## How does entropy production follow from electron–electron collisions in the Boltzmann equation?

**Question.** A laser pulse has left the conduction electrons of a gold contact film with occupations $f$ that do not form a Fermi function. I describe what follows with the semiclassical Boltzmann equation and two-body collisions that include Pauli blocking. With

$$S=-k_B\sum\big[f\ln f+(1-f)\ln(1-f)\big],$$

how do I prove that collisions cannot lower $S$? Where does the prefactor $1/4$ in the production rate come from, and why do the fields not appear in it?

---

## Answer

The plan is to separate transport of entropy from its production, write the production as a sum over collisions, and use the symmetries of the collision rate to turn every term into a non-negative one.

### 1. Premises and conventions

A label $i=(n,s,\mathbf k)$ stands for band, spin and wavevector, so each label is one state that holds at most one electron. Its mean occupation is $f_i$, with $0<f_i<1$. Sums over $i$ run over the states of a volume $V$ in which $f$ is uniform. For large $V$,

$$\frac1V\sum_i\;\to\;\sum_{n,s}\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}.$$

**Drift.** The bands $\varepsilon_n(\mathbf k)$ are smooth and do not depend on position. The equations of motion are

$$\dot{\mathbf r}=\mathbf v=\frac1\hbar\nabla_{\mathbf k}\varepsilon,\qquad \hbar\dot{\mathbf k}=\mathbf F=-e(\mathbf E+\mathbf v\times\mathbf B),\qquad e>0,$$

where $\mathbf E$ and $\mathbf B$ may depend on $\mathbf r$ and $t$ but not on $\mathbf k$. Berry-curvature terms are left out of the model.

**Collisions.** Electrons collide in pairs and locally in space. The occupations of the states that take part are taken as uncorrelated, so that probabilities multiply. For the process $1,2\to3,4$ and its reverse, define

$$x=f_1f_2(1-f_3)(1-f_4),\qquad y=f_3f_4(1-f_1)(1-f_2).$$

The factor $x$ is the probability that states 1 and 2 are filled while 3 and 4 are empty; $y$ is the same for the reverse process. The collision term is

$$C_1=\left(\frac{\partial f_1}{\partial t}\right)_{\rm coll}=\sum_{2,3,4}W_{12,34}\,(y-x), \tag{1}$$

with independent sums over the labels 2, 3 and 4. The coefficient $W$ has these properties:

- $W_{12,34}\ge0$, and $W=0$ unless all four labels differ.
- $W_{12,34}=W_{21,34}=W_{12,43}$, since the order within a pair has no meaning.
- $W_{12,34}=W_{34,12}$, so forward and reverse processes have the same coefficient.
- $W_{12,34}\neq0$ requires $\varepsilon_1+\varepsilon_2=\varepsilon_3+\varepsilon_4$. This property enters in section 5 and not in the proof of the inequality.

The third property follows from Fermi's golden rule for a static Hermitian interaction $U$. The rate coefficient of one physical process is

$$R_{12,34}=\frac{2\pi}{\hbar}\,|\langle34|U|12\rangle|^2\,\delta(\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4),$$

with antisymmetrised pair states. Hermiticity gives $\langle12|U|34\rangle=\langle34|U|12\rangle^*$, so the squared moduli agree, and the delta function is even.

The sum in (1) meets each final pair twice, as $(3,4)$ and as $(4,3)$. Counting each physical process once therefore fixes the normalisation $W=R/2$.

### 2. The drift term transports entropy

Write the entropy of one state, in units of $k_B$, as

$$\eta(f)=-f\ln f-(1-f)\ln(1-f).$$

Its derivative is

$$\eta'(f)=-\ln f-1+\ln(1-f)+1=\ln\frac{1-f}{f}\equiv\varphi. \tag{2}$$

The Boltzmann equation reads

$$\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla_{\mathbf r}f+\frac{\mathbf F}{\hbar}\cdot\nabla_{\mathbf k}f=C.$$

Multiply it by $\varphi=\eta'(f)$. By the chain rule, each derivative of $f$ becomes a derivative of $\eta$:

$$\frac{\partial\eta}{\partial t}+\mathbf v\cdot\nabla_{\mathbf r}\eta+\frac{\mathbf F}{\hbar}\cdot\nabla_{\mathbf k}\eta=\varphi\,C. \tag{3}$$

Both drift terms are divergences. The velocity does not depend on $\mathbf r$, hence $\mathbf v\cdot\nabla_{\mathbf r}\eta=\nabla_{\mathbf r}\cdot(\mathbf v\eta)$. For the force,

$$\nabla_{\mathbf k}\cdot\mathbf F=-e\,\nabla_{\mathbf k}\cdot(\mathbf v\times\mathbf B)=-e\,\mathbf B\cdot(\nabla_{\mathbf k}\times\mathbf v)=0,$$

because $\mathbf E$ and $\mathbf B$ do not depend on $\mathbf k$ and $\mathbf v$ is a gradient in $\mathbf k$. Hence $\mathbf F\cdot\nabla_{\mathbf k}\eta=\nabla_{\mathbf k}\cdot(\mathbf F\eta)$.

Now integrate (3) over the Brillouin zone. The functions $f$ and $\mathbf v$ are periodic in the reciprocal lattice, so $\mathbf F\eta$ takes equal values on opposite zone faces, whose outward normals are opposite. The surface integral of $\mathbf F\eta$ vanishes. With

$$\sigma=k_B\sum_{n,s}\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\,\eta,\qquad \mathbf J_\sigma=k_B\sum_{n,s}\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\,\mathbf v\,\eta,$$

the result is a balance equation:

$$\frac{\partial\sigma}{\partial t}+\nabla_{\mathbf r}\cdot\mathbf J_\sigma=\Pi,\qquad \Pi=\frac{k_B}{V}\sum_1\varphi_1C_1. \tag{4}$$

The fields can change $f$, but they contribute no source term of their own. In a homogeneous sample the divergence of $\mathbf J_\sigma$ is zero and $dS/dt=V\Pi$. In an inhomogeneous sample with no entropy flux through its surface, $dS/dt$ is the volume integral of $\Pi$. It remains to find the sign of $\Pi$.

### 3. Symmetrising the collision sum

Insert (1) into (4):

$$A\equiv\frac{V\Pi}{k_B}=\sum_{1,2,3,4}W_{12,34}\,(y-x)\,\varphi_1. \tag{5}$$

All four labels are now summation indices, so they may be renamed without changing $A$.

**Exchange 1 and 2.** Both $x$ and $y$ stay the same, and so does $W$:

$$A=\sum W_{12,34}\,(y-x)\,\varphi_2.$$

**Exchange 1 with 3 and, at once, 2 with 4, in (5).** This interchanges $x$ and $y$, while $W_{34,12}=W_{12,34}$:

$$A=\sum W_{12,34}\,(x-y)\,\varphi_3=-\sum W_{12,34}\,(y-x)\,\varphi_3.$$

**Exchange 3 and 4 in the last line.** Again $x$, $y$ and $W$ stay the same:

$$A=-\sum W_{12,34}\,(y-x)\,\varphi_4.$$

Add the four expressions and divide by four:

$$A=\frac14\sum_{1,2,3,4}W_{12,34}\,(y-x)\,(\varphi_1+\varphi_2-\varphi_3-\varphi_4). \tag{6}$$

The bracket is a single logarithm. From (2),

$$\varphi_1+\varphi_2-\varphi_3-\varphi_4=\ln\frac{(1-f_1)(1-f_2)\,f_3f_4}{f_1f_2\,(1-f_3)(1-f_4)}=\ln\frac yx.$$

Since $(y-x)\ln(y/x)=(x-y)\ln(x/y)$, the production in the volume $V$ is

$$\boxed{\;\left(\frac{dS}{dt}\right)_{\rm coll}=\frac{k_B}{4}\sum_{1,2,3,4}W_{12,34}\,(x-y)\ln\frac xy\;} \tag{7}$$

### 4. The sign, and the meaning of the 1/4

For $0<f_i<1$ both $x$ and $y$ are positive. The logarithm increases with its argument, so $\ln(x/y)=\ln x-\ln y$ has the same sign as $x-y$. Their product is positive for $x\neq y$ and zero for $x=y$. With $W\ge0$, no term of (7) is negative:

$$\left(\frac{dS}{dt}\right)_{\rm coll}\ge0.$$

The proof did not use conservation of crystal momentum, so umklapp collisions are covered as well.

The factor $1/4$ belongs to the unrestricted sum over four labels. Consider one physical channel $\{1,2\}\leftrightarrow\{3,4\}$. It appears in (7) as 8 ordered terms: two orders within each pair, times two choices of which pair is written first. All 8 terms are equal, because $(x-y)\ln(x/y)$ does not change when $x$ and $y$ are interchanged. The channel therefore contributes

$$\dot S_{\rm channel}=\frac{k_B}{4}\cdot8W(x-y)\ln\frac xy=k_BR\,(x-y)\ln\frac xy. \tag{8}$$

Here $R(x-y)$ is the net number of events $1,2\to3,4$ per unit time. Each net event thus adds $k_B\ln(x/y)$ to the entropy.

### 5. When does the production stop?

The steps from (5) to (6) used no property of $\varphi$ except that it is a function of the state label. For any such function $\psi$,

$$\sum_1\psi_1C_1=\frac14\sum_{1,2,3,4}W_{12,34}\,(y-x)(\psi_1+\psi_2-\psi_3-\psi_4).$$

The choice $\psi=1$ gives zero, so collisions conserve the number of electrons. The choice $\psi=\varepsilon$ also gives zero, by the energy condition on $W$, so they conserve the band energy.

Production (7) vanishes when $x=y$ in every channel with $W>0$, and under no other condition. In terms of $\varphi$ this reads

$$\varphi_1+\varphi_2=\varphi_3+\varphi_4\quad\text{for every channel with }W>0. \tag{9}$$

The function $\varphi=(\varepsilon-\mu)/k_BT$ satisfies (9) by energy conservation. Solving $\ln[(1-f)/f]=(\varepsilon-\mu)/k_BT$ for $f$ gives

$$f=\frac1{e^{(\varepsilon-\mu)/k_BT}+1}.$$

A Fermi function therefore produces no entropy in these collisions. Conversely, suppose that $W$ connects the states so well that the solutions of (9) are all of the form $\varphi=a+b\varepsilon$. Then zero production implies a Fermi function, with $b=1/k_BT$ and $a=-\mu/k_BT$ for $b>0$.

### 6. Numerical illustration: one channel in laser-excited gold

Take the moment just after a pulse with photon energy 1.55 eV, and measure energies from the Fermi level. As an assumed model of the nonthermal electrons, let states up to one photon energy above the Fermi level have occupation $\alpha=$ 0.05, and states up to one photon energy below it have occupation $1-\alpha$.

Choose one channel, with assumed energies of 1.2 eV for state 1, 0.3 eV below the Fermi level for state 2, and 0.5 eV for state 3. Energy conservation puts state 4 at 0.4 eV. All four states lie inside the excited window. They also lie below the vacuum level, which for Au(111) is 5.33 eV above the Fermi level (compiled work function, Patra 2017).

**Initial production.** Here $f_1=f_3=f_4=\alpha$ and $f_2=1-\alpha$, so

$$x=\alpha(1-\alpha)^3,\qquad y=\alpha^3(1-\alpha),\qquad \frac xy=\left(\frac{1-\alpha}{\alpha}\right)^2.$$

The values are $x=$ 0.0429 and $y=$ 1.19 × 10⁻⁴. Each net event adds $\ln(x/y)=$ 5.89 in units of $k_B$. Equation (8) becomes

$$\dot S_{\rm channel}=2k_BR\,\alpha(1-\alpha)(1-2\alpha)\ln\frac{1-\alpha}{\alpha},$$

which equals 0.252 in units of $k_BR$. It is positive, as (7) requires.

**Relaxation of this channel.** Let the model contain no other channel. After a net transfer $\xi$,

$$f_1=\alpha-\xi,\qquad f_2=1-\alpha-\xi,\qquad f_3=f_4=\alpha+\xi,\qquad \dot\xi=R(x-y).$$

For $0<\xi<\alpha$ these give

$$x=(\alpha-\xi)(1-\alpha-\xi)^3,\qquad y=(\alpha+\xi)^3(1-\alpha+\xi).$$

As $\xi$ grows from 0 to $\alpha$, $x$ falls to zero and $y$ rises. Since $x>y$ at the start, there is one crossing $x=y$, and $\xi$ approaches it from below. The crossing lies at $\xi=$ 0.0487.

| State | Energy (eV) | Initial $f$ | Final $f$ |
|---|---|---|---|
| 1 | 1.2 | 0.05 | 0.0013 |
| 2 | -0.3 | 0.95 | 0.9013 |
| 3 | 0.5 | 0.05 | 0.0987 |
| 4 | 0.4 | 0.05 | 0.0987 |

The entropy of the four states rises from 0.794 to 0.977 in units of $k_B$, a gain of 0.183. The same gain follows from adding up the entropy of the net events,

$$\Delta S=k_B\int_0^{\xi_{\rm final}}\ln\frac xy\,d\xi,$$

whose integrand is positive until the channel reaches balance.

The forward factor $x$ falls and the reverse factor $y$ rises until the curves cross at $\xi=$ 0.0487, where the relaxation ends. Both are plotted on a logarithmic scale against the net transfer $\xi$, with $\alpha=$ 0.05 held fixed. The vertical gap between them therefore represents $\ln(x/y)$, the entropy per net event in units of $k_B$, which shrinks to zero at balance.

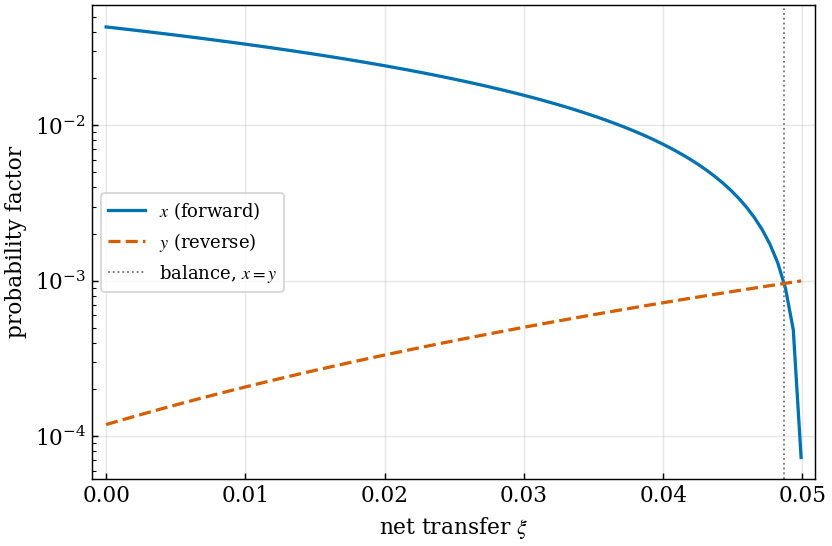

